# Thermomechanical wavelength jitter of a voltage-tuned Fabry-Perot filter

**Problem.** A movable mirror on a spring of stiffness $k$ faces a fixed mirror across a vacuum gap, which is $g_0$ at rest. A constant voltage $V$ pulls the movable mirror inwards by $x$. Find the rms jitter $\sigma_\lambda$ of the resonance wavelength in order $m$ at temperature $T$, and its behaviour at pull-in. Evaluate it for a model gallium arsenide cantilever filter at 970 nm and 77 K.

## Premises and conventions

1. The mirror moves as a rigid plate parallel to the fixed one, with one mechanical degree of freedom. The displacement $x$ is positive towards the fixed mirror, and $g=g_0-x$ is the gap.
2. The facing surfaces are the electrodes, of area $A$. The field between them is uniform, and fringing fields are left out. The voltage source is ideal, so $V$ stays constant during the vibration.
3. The same gap is the optical cavity. The two reflection phases add up to a whole multiple of $2\pi$, independent of wavelength. Wavelengths are vacuum wavelengths at normal incidence.
4. The spring is linear, and the elastic and electrostatic forces are the ones that act in the mean. Radiation pressure is left out.
5. The vibration is classical and in thermal equilibrium at $T$. It is small enough for the potential energy around the stable equilibrium to be taken as quadratic.
6. The optical resonance follows the gap without delay, and the rms value covers the whole mechanical noise band.

## (a) Potential energy at constant voltage

The capacitance is $C(x)=\varepsilon_0A/(g_0-x)$. The spring stores $\tfrac12kx^2$ and the field stores $\tfrac12CV^2$. When the capacitance changes by $dC$, the charge $V\,dC$ flows and the source gives up the energy $V^2\,dC$. Up to a constant, the source therefore contributes $-CV^2$. The sum for mirror, field and source is

$$U(x)=\tfrac12kx^2+\tfrac12CV^2-CV^2=\tfrac12kx^2-\frac{\varepsilon_0AV^2}{2(g_0-x)} .$$

## (b) Equilibrium

At equilibrium the first derivative vanishes:

$$U'(x)=kx-\frac{\varepsilon_0AV^2}{2(g_0-x)^2}=0
\quad\Longrightarrow\quad
\varepsilon_0AV^2=2kx(g_0-x)^2 .$$

This relation replaces the voltage by the displacement in the steps that follow.

## (c) Effective stiffness and pull-in

The stiffness against a small extra displacement is the second derivative at constant $V$:

$$K=U''(x)=k-\frac{\varepsilon_0AV^2}{(g_0-x)^3}.$$

With the equilibrium relation from (b),

$$K=k-\frac{2kx}{g_0-x}=k\,\frac{g_0-3x}{g_0-x}.$$

The equilibrium is stable when $K>0$, that is, for $x<g_0/3$.

To see that the limit is pull-in, differentiate the voltage needed to hold the displacement $x$:

$$\frac{d(V^2)}{dx}=\frac{2k}{\varepsilon_0A}\,(g_0-x)(g_0-3x).$$

The required voltage rises up to $x=g_0/3$ and falls beyond it. Its maximum is the pull-in voltage,

$$V_{\rm PI}^2=\frac{8kg_0^3}{27\,\varepsilon_0A}.$$

Above this voltage there is no equilibrium with an open gap.

## (d) Thermal displacement

Let $\xi$ be the displacement from equilibrium. By premise 5 the energy is $\tfrac12K\xi^2$ plus the kinetic energy. The momentum part of the Boltzmann distribution cancels on normalisation, which leaves

$$\langle\xi^2\rangle=
\frac{\displaystyle\int_{-\infty}^{\infty}\xi^2e^{-K\xi^2/2k_BT}\,d\xi}
{\displaystyle\int_{-\infty}^{\infty}e^{-K\xi^2/2k_BT}\,d\xi}.$$

Write $a=K/(2k_BT)$. The lower integral is $\sqrt{\pi/a}$. The upper one is minus its derivative with respect to $a$, which is $\tfrac12\sqrt{\pi}\,a^{-3/2}$. The ratio is $1/(2a)$, so

$$\langle\xi^2\rangle=\frac{k_BT}{K}=\frac{k_BT}{k}\,\frac{g_0-x}{g_0-3x}.$$

The distribution is even in $\xi$, so $\langle\xi\rangle=0$ and the rms displacement is $\sigma_x=\sqrt{k_BT/K}$.

## (e) Wavelength jitter

By premise 3, resonance requires the round-trip length to be a whole number of wavelengths:

$$2(g_0-x)=m\lambda .$$

At fixed order $m$, a displacement $\xi$ changes the wavelength by $\delta\lambda=-2\xi/m$. The sign drops out of the rms value, so $\sigma_\lambda=2\sigma_x/m$ and

$$\boxed{\;\sigma_\lambda=\frac{2}{m}\sqrt{\frac{k_BT\,(g_0-x)}{k\,(g_0-3x)}}\;}$$

The result can also be written with wavelengths alone. Let $\lambda_0=2g_0/m$ be the resonance of the same order at zero voltage. Then $g_0-x=m\lambda/2$ and $g_0-3x=m(3\lambda-2\lambda_0)/2$, which gives

$$\sigma_\lambda=\frac{2}{m}\sqrt{\frac{k_BT}{k}\,\frac{\lambda}{3\lambda-2\lambda_0}} .$$

In this linear theory the jitter diverges as $\lambda$ falls to $2\lambda_0/3$, the wavelength at pull-in.

## (f) Condition for the linear theory

The energy difference can be written without truncation. Expand $1/(g-\xi)$ as a geometric series in $\xi/g$ for $|\xi|<g$. The linear term cancels by (b), the quadratic terms give $K$, and the remaining terms sum to

$$U(x+\xi)-U(x)=\tfrac12K\xi^2-\frac{kx\,\xi^3}{g(g-\xi)} .$$

At $\xi=\sigma_x$ the last term, divided by the quadratic one, has the magnitude

$$\rho=\frac{2x\,\sigma_x}{(g-\sigma_x)(g_0-3x)} .$$

Premise 5 requires $\rho\ll1$. As $x$ approaches $g_0/3$, $\sigma_x$ grows and $g_0-3x$ vanishes, so this condition is violated before pull-in is reached. The divergence therefore belongs to the linear theory and does not predict an infinite jitter of the device.

## (g) Numerical illustration

The model filter operates at $\lambda=$ 970 nm and $T=$ 77 K. Its assumed parameters are the order $m=$ 4, the cantilever stiffness $k=$ 0.1 N/m at the mirror, the rest gap $g_0=$ 2300 nm and the electrode area $A=$ 4 × 10⁻¹⁰ m². Gallium arsenide enters the model through the assumed stiffness, so the numbers below are those of the model.

**Operating point.** The resonance condition gives the gap $g=m\lambda/2=$ 1940 nm. The displacement is $x=g_0-g=$ 360 nm, which is less than $g_0/3=$ 767 nm, so the equilibrium is stable. The relation in (b) gives the voltage $V=$ 8.75 V, below the pull-in voltage of 10.1 V.

**Stiffness.** The formula in (c) gives $K=$ 0.0629 N/m.

**Jitter.** The rms displacement is $\sigma_x=$ 0.130 nm, and hence

$\sigma_\lambda=2\sigma_x/m=$ **0.0650 nm**.

With the voltage off, the same order would have a jitter of 0.0516 nm about its rest wavelength of 1150 nm. The electrostatic softening thus multiplies the jitter by 1.26.

**Check of the premise.** The ratio from (f) is $\rho=$ 4.0 × 10⁻⁵, so the condition $\rho\ll1$ is met at this operating point.

The jitter rises slowly at first and then steeply as the filter is tuned from its rest wavelength down towards pull-in at 767 nm, just beyond the left edge of the plot. The curve is the boxed result of (e) as a function of $\lambda$, with $T=$ 77 K, $m=$ 4, $k=$ 0.1 N/m and $g_0=$ 2300 nm held fixed. At the marked operating wavelength the jitter is still close to its value with the voltage off, the horizontal line.

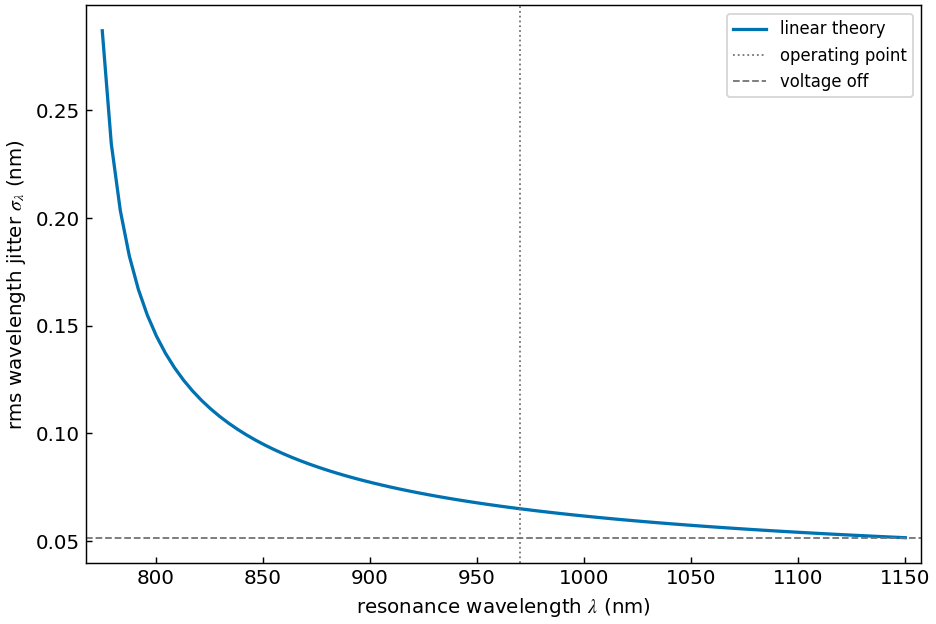

